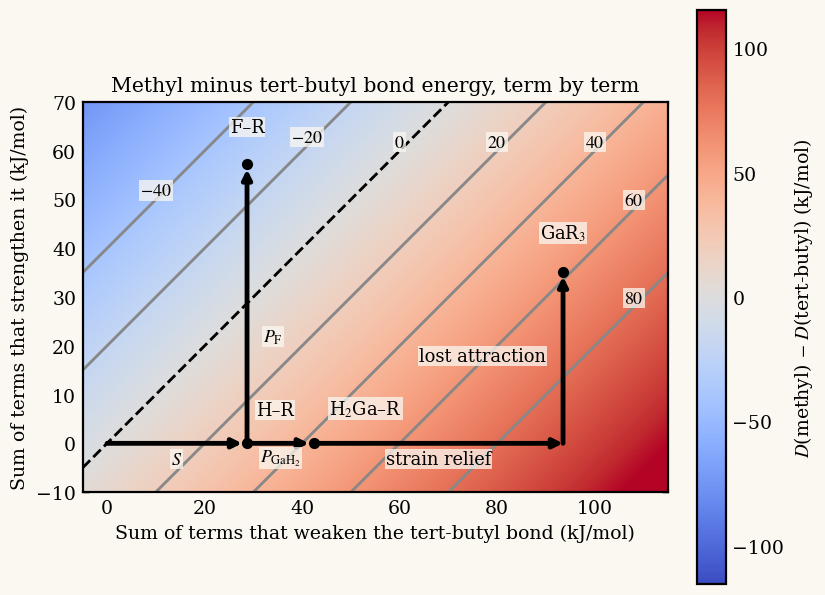

Let $D$ be the electronic energy needed to break the bond X–R. Each diagonal joins points with the same $D$(methyl) − $D$(tert-butyl); on the dashed one, the two bonds are equally strong.

Begin with X = H. The arrow $S$ is the difference between the two C–H bond energies, the usual scale of radical stabilisation.

At H–R the path forks. The radicals stay the same, so each new arrow $P_{\mathrm X}$ records how the intact X–C bond responds to branching, relative to C–H. The fluorine arrow meets the dashed line about halfway up. It is therefore about twice as long as $S$, and the final difference is nearly $-S$: fluorine holds the more stabilised radical more tightly. The GaH₂ arrow adds to $S$ instead.

Now fill gallium with three R groups and remove one. Strain relief carries the path across two diagonals; the attraction lost in the same contacts carries it back across both. Compare the dots at H₂Ga–R and GaR₃: crowding has a net effect of less than 20 kJ/mol, though the strain arrow alone spans about 50. This remainder, estimated with a force field, is less certain than its size suggests, because small errors in two large terms survive their cancellation. A bond energy thus belongs to radical, partner and surroundings together.